# Second moment of a d-like Wannier function from reciprocal and real space

The extent of a localized orbital can be obtained from its change across the Brillouin zone or from its weights on lattice sites. We compare the two for a model chain with one orbital $d_1$ and one ligand orbital $p$ per cell, both point-like, so that their internal size does not contribute. The normalized d-like Bloch vector $w(k)$ has a real, positive $d_1$ component; its Fourier transform gives the site amplitudes $c(x)$. Multiplying $c$ by $x$ corresponds to differentiating $w$ with respect to $k$, so the zone average of $|\partial_k w|^2$ must equal $\sum x^2|c|^2$. The grey curve in Fig. 1, read at $ka=0$, $\pm\pi/2$ and the zone edge, gives an average of $(1.20+2\times0.24+0.01)/4\approx0.42$ Å$^2$. The dashed line, computed from the site amplitudes without any $k$-derivative, lies at this height to within the error of such a coarse average.

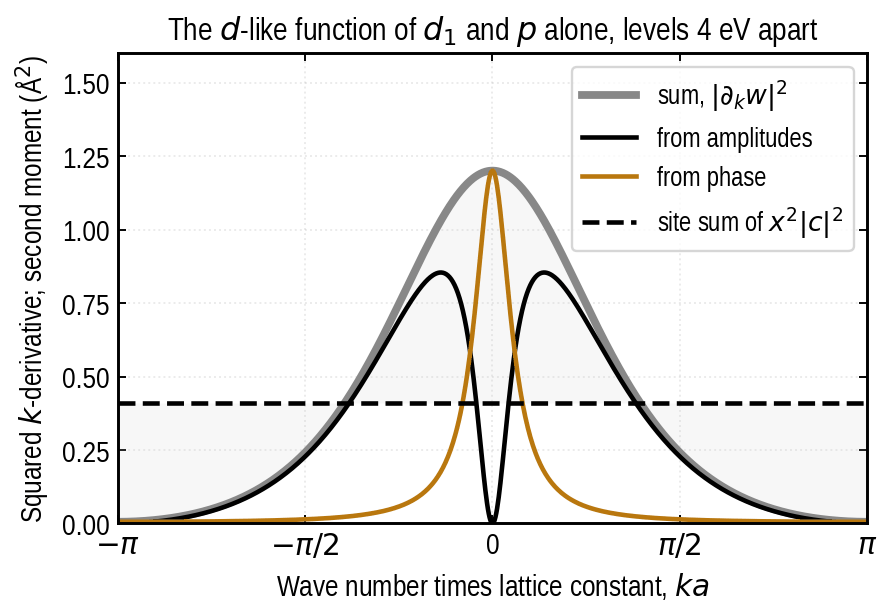

**Figure 1.** Squared $k$-derivative of the d-like Bloch vector (grey) and its contributions from the changing magnitudes of the components (black) and from the phase of the $p$ component (orange). Dashed: second moment about the home $d_1$ site, summed over lattice sites. The shaded areas above and below the dashed line are equal. Two-orbital tight-binding model, solved exactly, with illustrative parameters: lattice constant $a=4$ Å, $p$ level 4 eV below $d_1$, hopping from $d_1$ to the right and left $p$ neighbours $1.2$ and $-1.0$ eV.

The two contributions vary sharply around $k=0$, whereas their sum is smooth. The Bloch coupling, in eV, is $g(k)=0.2\cos(ka/2)+2.2\,i\sin(ka/2)$, and for weak mixing the $p$ component has magnitude $|g|/4$. As $k$ passes through zero, this component follows a nearly straight path in the complex plane, passing close to the origin. Its speed there is $(2.2/4)(a/2)=1.1$ Å, whose square, $1.21$ Å$^2$, accounts for the height of the grey maximum. At closest approach the motion is purely tangential and changes only the phase; farther out it becomes mainly radial and changes the magnitude. The two shares should be equal where the real and imaginary parts of $g$ match, at $|ka|=2\arctan(0.2/2.2)\approx0.18$, close to the inner crossings of the black and orange curves. With hoppings of $\pm1.1$ eV the path would run through the origin and the orange peak would vanish, but the estimated speed would be unchanged. The narrow peak thus reflects the near-cancellation of the two hoppings at $k=0$, not a separate long-range tail of the orbital.